Subject: Weiss temperature and Néel temperature of a simple cubic S = 5/2 antiferromagnet

Dear Marta,

You want the exchange constants and the Weiss temperature θ that go with a given ordering temperature TN in a simple cubic antiferromagnet. I treat it as a molecular-field model: spins S = 5/2 on a simple cubic lattice, with nearest-neighbour exchange J1 and second-neighbour exchange J2. The model is required to order at an assumed TN = 83 K. For the ratio r = J2/J1 I use an assumed value of 0.1, so the results below belong to the model.

CONVENTIONS

The exchange energy is H = −Σ Jij Si·Sj, where the sum runs over i and j separately, so that each pair occurs twice. Negative J is antiferromagnetic, and here J1 < 0 and J2 < 0. A field B adds −gμB B·Si for each spin. The susceptibility χ is the moment per spin, gμB⟨S⟩, divided by B.

Let b be the total field on a spin, applied plus molecular, in energy units. For small b/(kBT) a free spin responds as

  ⟨S⟩ = S(S+1) b/(3kBT).  (1)

The molecular part of b on spin i is 2 Σj Jij⟨Sj⟩.

THE ATTEMPT BELOW IS WRONG

(W1) In a uniform field every spin has the same average s. Each spin has 6 nearest and 12 second neighbours, so the exchange sum is J(0) = 6J1 + 12J2 = 6J1(1 + 2r).

(W2) Equation (1) gives s = S(S+1)[gμB B + 2J(0)s]/(3kBT). Solving for s gives χ = C/(T − θ), with kBθ = 2S(S+1)J(0)/3 = 4S(S+1)J1(1 + 2r).

(W3) θ is negative, so the system is an antiferromagnet, and it orders at TN = |θ|.

(W4) Hence |J1| = kBTN/[4S(S+1)(1 + 2r)].

Wrong answer: J1/kB = −1.98 K and θ = −83.0 K.

THE SYMPTOM

Put the wrong J1 back into the model and ask when the Néel pattern can appear. In this pattern an up spin with average s has 6 nearest neighbours with average −s and 12 second neighbours with average +s. Its molecular field is

  b = 2(−6J1 + 12J2)s = 12|J1|(1 − 2r)s.

Inserting this in (1) shows that a small spontaneous s starts at

  T = 4S(S+1)|J1|(1 − 2r)/kB.

With the wrong J1 this is 55.3 K. The constants were chosen to make the model order at 83 K, yet at that temperature they cannot sustain the Néel pattern.

THE FAULTY LINE

It is W3. W1 and W2 are correct, but they describe the response to a uniform field. The Néel pattern alternates in sign, so J2 enters its molecular field with the opposite sign relative to the J1 term. With J2 = 0 the two exchange sums differ in sign alone, and |θ| = TN holds. With J2 ≠ 0 their magnitudes differ.

THE MENDED DERIVATION

Step 1: response at wavevector q. Apply a field B cos(q·ri) and look for averages s cos(q·ri). Define

  J(q) = Σj Jij cos[q·(rj − ri)].

Neighbours come in pairs at opposite displacements, so the sine terms cancel and the molecular field on spin i is 2J(q)s cos(q·ri). Equation (1) becomes

  s = S(S+1)[gμB B + 2J(q)s]/(3kBT).

Solving for s gives the wavevector-dependent Curie-Weiss law:

  χ(q) = C/[T − θ(q)],
  kBθ(q) = 2S(S+1)J(q)/3,
  C = (gμB)²S(S+1)/(3kB).

Step 2: the ordering temperature. On cooling from high temperature, the first χ(q) to diverge is the one with the largest θ(q). I take this first divergence as the onset of order. If Q is the wavevector at which J(q) is largest, and J(Q) > 0, then

  kBTN = 2S(S+1)J(Q)/3.

The Weiss temperature of the uniform susceptibility is θ = θ(0), so

  θ/TN = J(0)/J(Q).

Step 3: finding Q. Write cx, cy, cz for the cosines of qx a, qy a, qz a, with a the cubic lattice constant. Then

  J(q) = 2J1(cx + cy + cz) + 4J2(cx cy + cy cz + cz cx).

This is linear in each cosine separately, so its maximum is reached with every cosine equal to +1 or −1. In units of |J1| the candidates are:

  no cosine negative:  −6 − 12r
  one negative:  −2 + 4r
  two negative:  2 + 4r
  all three negative:  6 − 12r

The last exceeds the others by 12, 8(1 − 2r) and 4(1 − 4r) respectively. All three differences are positive for r < 1/4, which the assumed r satisfies. Therefore Q = (π/a, π/a, π/a), the Néel pattern, and J(Q) = 6|J1|(1 − 2r) > 0.

Step 4: the replacement for W3 and W4.

  |J1| = kBTN/[4S(S+1)(1 − 2r)]
  θ = −TN(1 + 2r)/(1 − 2r)

Correct answer for the model: J1/kB = −2.96 K, J2/kB = −0.296 K and θ = −124.5 K. The starting temperature found under the symptom is now 83.0 K, as required.

THE SIZE OF THE ERROR

The wrong attempt multiplies both |J1| and |θ| by (1 − 2r)/(1 + 2r) = 0.667, which makes them 33.3 percent too small. At 300 K, the wrong θ with the same C makes the predicted uniform susceptibility 10.8 percent too large.

Used in the other direction, the slip turns the model's Weiss temperature into a predicted Néel temperature of 124.5 K, which is 1.50 times the true one.

The sign of the error follows the sign of J2. For a ferromagnetic second-neighbour exchange, with an assumed r = −0.1, the same TN goes with θ = −55.3 K, and setting |θ| = TN then overestimates |θ|.

The mended |θ|/TN is compared with the wrong attempt's constant value of 1 in the figure, for r from −1/4 to 1/4; neither ratio depends on the choice of TN. The two agree only at r = 0. The mended ratio lies below 1 for ferromagnetic J2 (r < 0) and above it for antiferromagnetic J2 (r > 0), where it climbs ever more steeply towards r = 1/4.

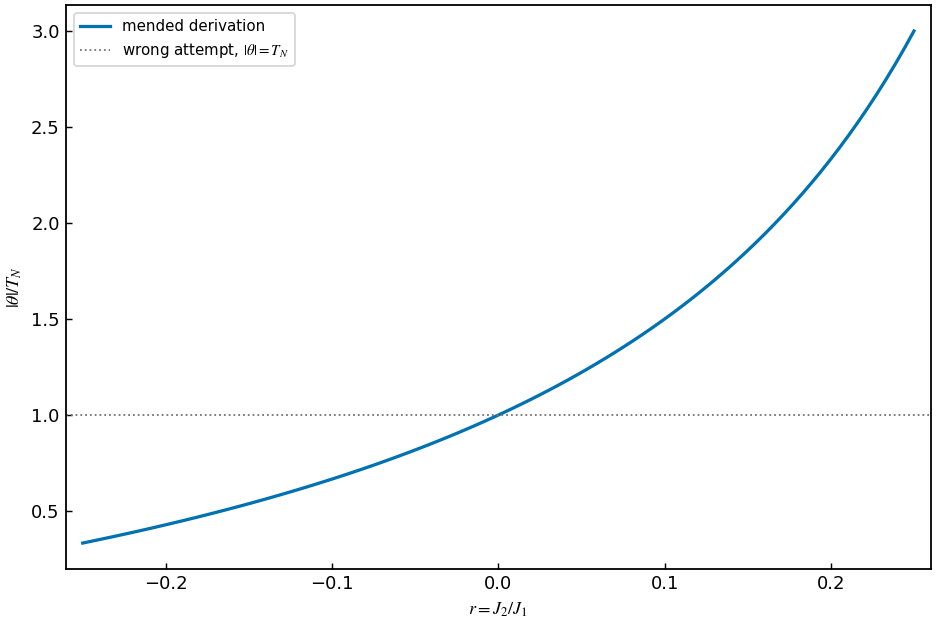

WHAT TO DO WITH YOUR DATA

Within this model, θ and TN are two separate pieces of information. Since J(0) − J(Q) = 12J1 and J(0) + J(Q) = 24J2,

  J1 = kB(θ − TN)/[8S(S+1)],
  J2 = kB(θ + TN)/[16S(S+1)].

Fit θ from the straight line of 1/χ against T in the paramagnetic range where the model's Curie-Weiss law applies, take TN from the ordering transition, and insert both with their signs. Setting |θ| = TN for negative θ forces J2 = 0, which discards the further-neighbour exchange you set out to determine.

Jonas